BASE COLLECTION EFFICIENCY WITH FINITE THICKNESS AND REAR RECOMBINATION

1. Statement

A neutral p-type base of thickness H lies below a depletion edge at depth W. Light enters from the front. Let a be the absorption coefficient, L the electron diffusion length, D the electron diffusion coefficient and S the rear recombination velocity. Define

b = a L,  h = H/L,  s = S L/D,  X = exp(−a H) = exp(−b h),  Δ = cosh h + s sinh h.

The base then delivers to the junction, per photon entering the silicon,

η_B = exp(−a W) · [b/(b² − 1)] · { b − [s (cosh h − X) + sinh h + b X]/Δ }.  (1)

At b = 1 the right side is read as its limit, found in section 7.

2. Premises and conventions

P1. Geometry. The depth x is counted from the junction plane, which coincides with the illuminated silicon surface; the n+ side has zero thickness. The depletion region fills 0 < x < W and the neutral base W < x < W + H. The p+ substrate begins at x = W + H. All quantities depend on depth alone. In the base, z = x − W.

P2. Light. Φ is the photon flux that has entered the silicon, so front reflection is already taken off. The light passes once, with constant a > 0. Each absorbed photon creates one electron-hole pair.

P3. Base. Doping is uniform, the electric field is zero, injection is low and the state is steady. D and the electron lifetime τ are constants, and L = √(D τ).

P4. Junction. The bias fixes the electron density at z = 0, with the same value in the dark and under light. W does not change under light. Every electron that enters the depletion region or is generated in it is collected.

P5. Rear. The light-induced electron flux from the base into the substrate is S times the light-induced electron density at z = H, with constant S ≥ 0. Pairs generated in the substrate send no electrons into the base.

Convention. n(z) denotes the electron density under light minus that in the dark, at the same bias. Fluxes are particle fluxes, positive towards larger z. A prime on n means d/dz; a prime on a function of u means d/du.

3. Transport equation

The photon flux at depth x is Φ exp(−a x). Its loss per unit depth is the pair generation rate:

G(z) = a Φ exp(−a W) exp(−a z).  (2)

With zero field the electron flux is j = −D n′. Under low injection, recombination is linear in the electron density. Subtracting the dark balance from the balance under light therefore removes the thermal generation term and leaves

dj/dz = G − n/τ,

that is,

D n″ − n/τ + G = 0.  (3)

P4 gives the front condition n(0) = 0, because the density there is the same with and without light. P5 gives the rear condition −D n′(H) = S n(H).

Electrons collected from the base move towards smaller z. Their flux is −j(0) = D n′(0), so

η_B = D n′(0)/Φ.  (4)

4. Dimensionless form

Put u = z/L and n = [Φ L exp(−a W)/D] y(u). The three terms of (3) become

D n″ = [Φ exp(−a W)/L] y″,
n/τ = D n/L² = [Φ exp(−a W)/L] y,
G = [Φ exp(−a W)/L] b exp(−b u).

The common factor cancels. The problem is

y″ − y = −b exp(−b u),  0 < u < h,  (5)
y(0) = 0,  y′(h) = −s y(h).  (6)

From (4), with n′(0) = [Φ exp(−a W)/D] y′(0),

η_B = exp(−a W) y′(0).  (7)

What remains is the initial slope of y.

5. Solution

Take b ≠ 1 first. Try y = −K exp(−b u) as a particular solution. Then y″ − y = −K (b² − 1) exp(−b u), which matches (5) if

K = b/(b² − 1).

The homogeneous equation y″ = y has the solutions cosh u and sinh u. The condition y(0) = 0 fixes the coefficient of cosh u at K. Hence

y(u) = K [cosh u + A sinh u − exp(−b u)],  (8)
y′(u) = K [sinh u + A cosh u + b exp(−b u)].  (9)

Insert both at u = h into y′(h) + s y(h) = 0 and divide by K:

sinh h + A cosh h + b X + s (cosh h + A sinh h − X) = 0.

Collect the terms with A:

A = −[s (cosh h − X) + sinh h + b X]/Δ.  (10)

Since h > 0 and s ≥ 0, Δ is positive and the division is allowed. Equation (9) at u = 0 gives y′(0) = K (b + A). With (7) and (10) this is (1).

Uniqueness. The difference w of two solutions of (5) and (6) obeys w″ = w and w(0) = 0, so w = C sinh u. The rear condition requires C Δ = 0, hence C = 0. Solution (8) is the one solution.

6. Second route: collection probability

Let P(u) solve

P″ = P,  P(0) = 1,  P′(h) = −s P(h).

Its solution is

P(u) = [cosh(h − u) + s sinh(h − u)]/Δ.  (11)

At u = 0 the numerator equals Δ. At u = h, P = 1/Δ and P′ = −s/Δ, so both conditions hold.

Multiply (5) by P, multiply P″ − P = 0 by y, subtract and integrate:

∫₀ʰ (P y″ − y P″) du = −∫₀ʰ b exp(−b u) P du.

The left integrand is the derivative of P y′ − y P′. At u = h this combination is −s P y + s y P = 0. At u = 0 it is y′(0), because P(0) = 1 and y(0) = 0. Thus

y′(0) = ∫₀ʰ b exp(−b u) P(u) du.  (12)

The factor b exp(−b u) du is the fraction of the light arriving at the depletion edge that is absorbed in du. P(u) is therefore the probability that an electron created at u is collected.

To evaluate (12), define

I_c = ∫₀ʰ exp(−b u) cosh(h − u) du,
I_s = ∫₀ʰ exp(−b u) sinh(h − u) du.

Integration by parts gives

I_c = sinh h − b I_s,
I_s = cosh h − X − b I_c.

Solve the pair for b ≠ 1:

(b² − 1) I_c = b cosh h − sinh h − b X,
(b² − 1) I_s = b sinh h − cosh h + X.  (13)

Then

b (I_c + s I_s)/Δ = K [b Δ − sinh h − b X − s (cosh h − X)]/Δ,

which is K (b + A). The second route reproduces (1).

Two consequences follow from (11) and (12).

Bounds. For 0 ≤ u ≤ h the numerator of (11) is positive and does not increase with u, so 0 < P ≤ 1. Hence

0 < η_B ≤ exp(−a W) (1 − X).  (14)

The upper bound is the fraction of the entering photons absorbed in the base.

Dependence on S. Differentiate (11) with respect to s at fixed u and h. The numerator of the derivative is sinh(h − u) cosh h − cosh(h − u) sinh h = −sinh u, so

∂P/∂s = −sinh u/Δ².  (15)

This is negative for u > 0. By (12), η_B falls steadily as S rises with the other parameters fixed.

7. The case b = 1

Formula (12) was obtained without dividing by b² − 1 and is regular at b = 1. Formula (1) must therefore have a finite limit there. Write its brace as B(b) = b + A.

At b = 1, X = exp(−h). Use cosh h − exp(−h) = sinh h and sinh h + exp(−h) = cosh h. The numerator in (10) becomes s sinh h + cosh h = Δ, so A = −1 and B(1) = 0.

For the slope, dX/db = −h X. Hence

dB/db = 1 − X [1 + h (s − b)]/Δ.

Near b = 1, b/(b² − 1) behaves as 1/[2 (b − 1)]. The limit is therefore

η_B = (1/2) exp(−a W) { 1 − exp(−h) [1 + h (s − 1)]/Δ },  b = 1.  (16)

8. Limiting cases

Thick base. Let h → ∞ at fixed b and s. At fixed u, (11) tends to P = exp(−u). The integrand of (12) is bounded by b exp(−b u), which is integrable, so the limit may be taken inside:

η_B → exp(−a W) ∫₀^∞ b exp(−(b + 1) u) du = exp(−a W) b/(b + 1).  (17)

The rear velocity has dropped out.

Long diffusion length. Let L → ∞ at fixed a, H, S and D. Put r = S H/D, so that s = r/h and h → 0. Then cosh(h − u) → 1 and s sinh(h − u) → r (1 − z/H), uniformly in the base. Hence

P → 1 − [r/(1 + r)] z/H.

Insert this in (12), written as an integral over z, and use ∫₀ᴴ a z exp(−a z) dz = [1 − (1 + a H) X]/a:

η_B → exp(−a W) { 1 − X − [r/(1 + r)] [1 − (1 + a H) X]/(a H) }.  (18)

The last term is the rear loss. At S = 0 it vanishes and the upper bound in (14) is reached.

Ends of the S range. At S = 0, (1) becomes

η_B = exp(−a W) K [b − (sinh h + b X)/cosh h].  (19)

For S → ∞ the terms proportional to s dominate numerator and denominator:

η_B → exp(−a W) K [b − (cosh h − X)/sinh h].  (20)

By (15), the efficiency at any finite positive S lies between (20) and (19).

9. Where the other electrons go

Integrate (5) from 0 to h:

y′(h) − y′(0) − ∫₀ʰ y du = −(1 − X).

Replace y′(h) by −s y(h) and rearrange:

y′(0) + s y(h) + ∫₀ʰ y du = 1 − X.  (21)

After multiplication by exp(−a W), the left terms are, per entering photon, the electrons collected from the base, those lost at the rear and those recombined in the base. Their sum is the number created in the base.

The rear term needs y(h). Insert (10) in (8) at u = h and bring everything over Δ. The terms s X sinh h cancel, and cosh² h − sinh² h = 1 leaves

y(h) = K [1 − X (cosh h + b sinh h)]/Δ.  (22)

The recombination inside the base then follows from (21) by subtraction.

10. Numerical illustration: epitaxial layer on a p+ substrate

Setting. A p-type silicon epitaxial layer of total thickness W + H = 5 µm lies on a p+ substrate. The vacuum wavelength is λ = 700 nm and the temperature is 300 K.

Photon energy. It is 2πħc/λ = 1.77 eV, where c is the speed of light. The compiled band gap of silicon is 1.12 eV (Wing 2021). The photon energy lies above this gap and below twice the gap. One photon can therefore supply the energy of one pair across the gap but not of two, in agreement with the yield set in P2.

Depletion width. Assume a uniform acceptor density N = 10¹⁵ cm⁻³ and a total potential drop ψ = 2 V across the depletion region. Assume full depletion up to W, and let the n+ side take up no potential. The charge density is −q N, with q the elementary charge, and the field vanishes at x = W. Gauss's law gives the field q N (W − x)/(ε_r ε₀). Its integral from 0 to W is ψ = q N W²/(2 ε_r ε₀), so

W = √[2 ε_r ε₀ ψ/(q N)].

With the compiled static dielectric constant ε_r = 11.7 (Ioffe Institute), W = 1.61 µm. The neutral base has H = 3.39 µm.

Transport and absorption. The remaining parameters are assumed:

a = 2000 cm⁻¹ at the stated wavelength
D = 30 cm²/s
τ = 100 ns
S = 10⁴ cm/s at the plane where the substrate begins

They give L = 17.3 µm and

b = 3.46,  h = 0.196,  s = 0.577.

Evaluation of (1). The light reaching the depletion edge is the fraction exp(−a W) = 0.7250. The factor y′(0) = K (b + A) is 0.4654. Their product is

η_B = 0.3374.

The upper bound (14) is 0.3571. Of the electrons created in the base, the fraction 0.9449 is collected.

Fate of the entering photons. By P4 the depletion region contributes 1 − exp(−a W). The light reaching the substrate is exp(−a (W + H)). With (21) and (22), the shares per entering photon are:

collected from the depletion region: 0.2750
collected from the base: 0.3374
lost at the rear of the base: 0.0159
recombined inside the base: 0.0038
entering the substrate as light: 0.3679

Before rounding, the five shares add up to 1. The rear loss exceeds the recombination inside the base.

Range in S. With all other parameters kept, (19) gives η_B = 0.3530 at S = 0 and (20) gives 0.1980 for S → ∞. The value at the assumed S lies between them, as (15) requires.

S, the rear recombination velocity, is varied in the plot of η_B from (1), with W = 1.61 µm, H = 3.39 µm, a = 2000 cm⁻¹, D = 30 cm²/s and τ = 100 ns held fixed. The curve falls from the limit (19) to the limit (20). At the assumed S it is still close to the upper limit, and most of the fall takes place at larger S.

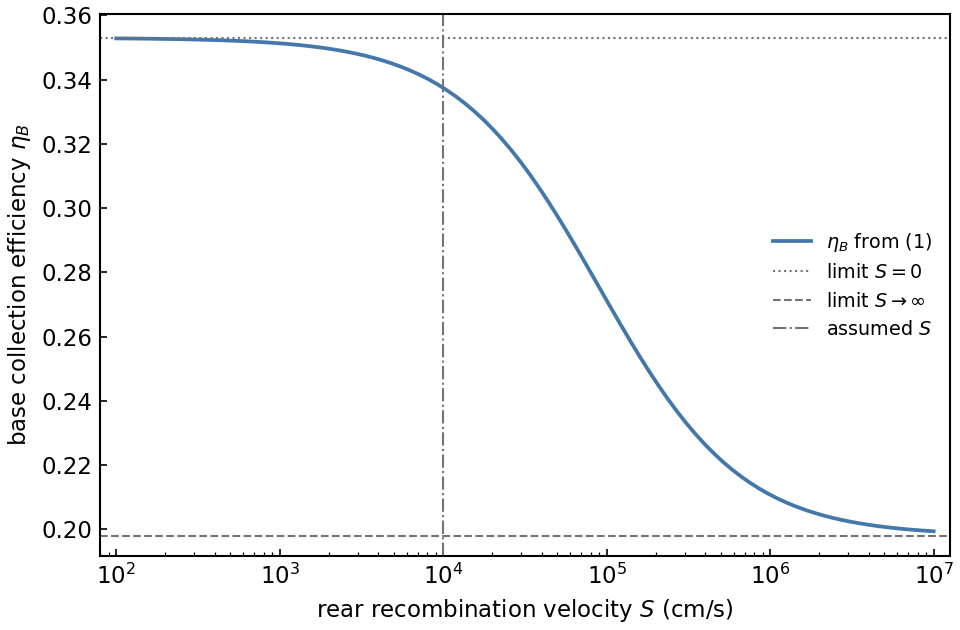

The total internal collection efficiency, depletion region plus base, is 0.6124. This value and the shares above belong to the model with the assumed parameters.